# Counting tiles to get a crystal's electrostatic energy

The crystal is a model: point charges $+1$ and $-1$ in the caesium chloride arrangement, stretched by a factor 1.2 along one axis. An Ewald sum splits their Coulomb interaction at a distance of about $1/\eta$ into a short-range part and a smooth part. The orange curves belong to the smooth part, summed over waves in reciprocal space.

**Panel (a), the flat orange foot.** Here the smooth part varies so slowly in space that positive and negative ions in a cell nearly cancel. The reciprocal sum hardly grows.

**Panel (a), where orange joins blue.** The smooth part now differs from the full Coulomb interaction only well inside the ion spacing. Raising $\eta$ further adds only each ion's spurious action on itself, which is what the self term (blue, sign reversed) removes.

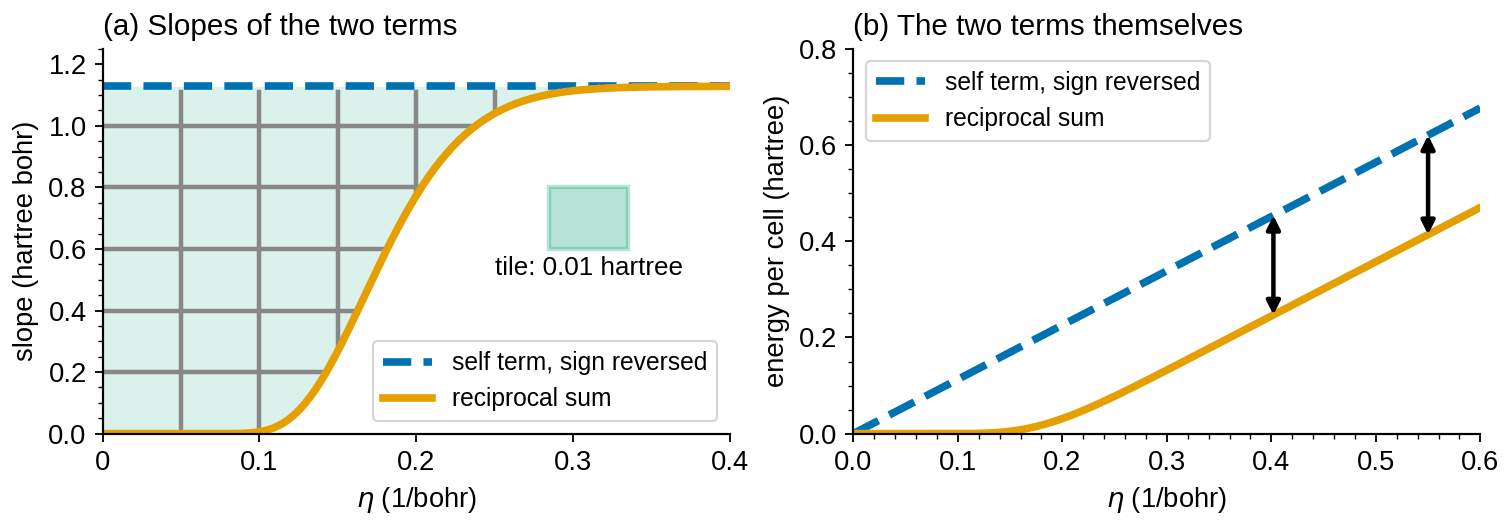

**Panel (a), the teal area.** Slope times $\eta$ is an energy, so this area is the total by which the self term outgrows the reciprocal sum. By $\eta = 0.4$ the short-range sum is negligible, and the area equals the energy released when well-separated ions assemble into the crystal, per cell. Count the tiles, pairing up the cut pieces. The strip along the top is about 0.6 of a tile high.

**Panel (b), the two arrows.** Each arrow spans the same energy as your tiles. Read one off the axis to check your count. Their equal lengths show that the teal area has stopped growing by the first arrow. Further left the gap is narrower, and the short-range sum, not drawn, supplies the rest of the energy.

**Panel (a), the single tile.** Use it to weigh the crystal against one isolated ion pair. At the nearest-neighbour distance of 8.32 bohr, a pair releases $1/8.32 = 0.120$ hartree, or 12 tiles. Your surplus over 12 is the contribution of the rest of the crystal. Your count divided by 12 is the Madelung constant of this stretched lattice, a number drawn nowhere in the figure.

The calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
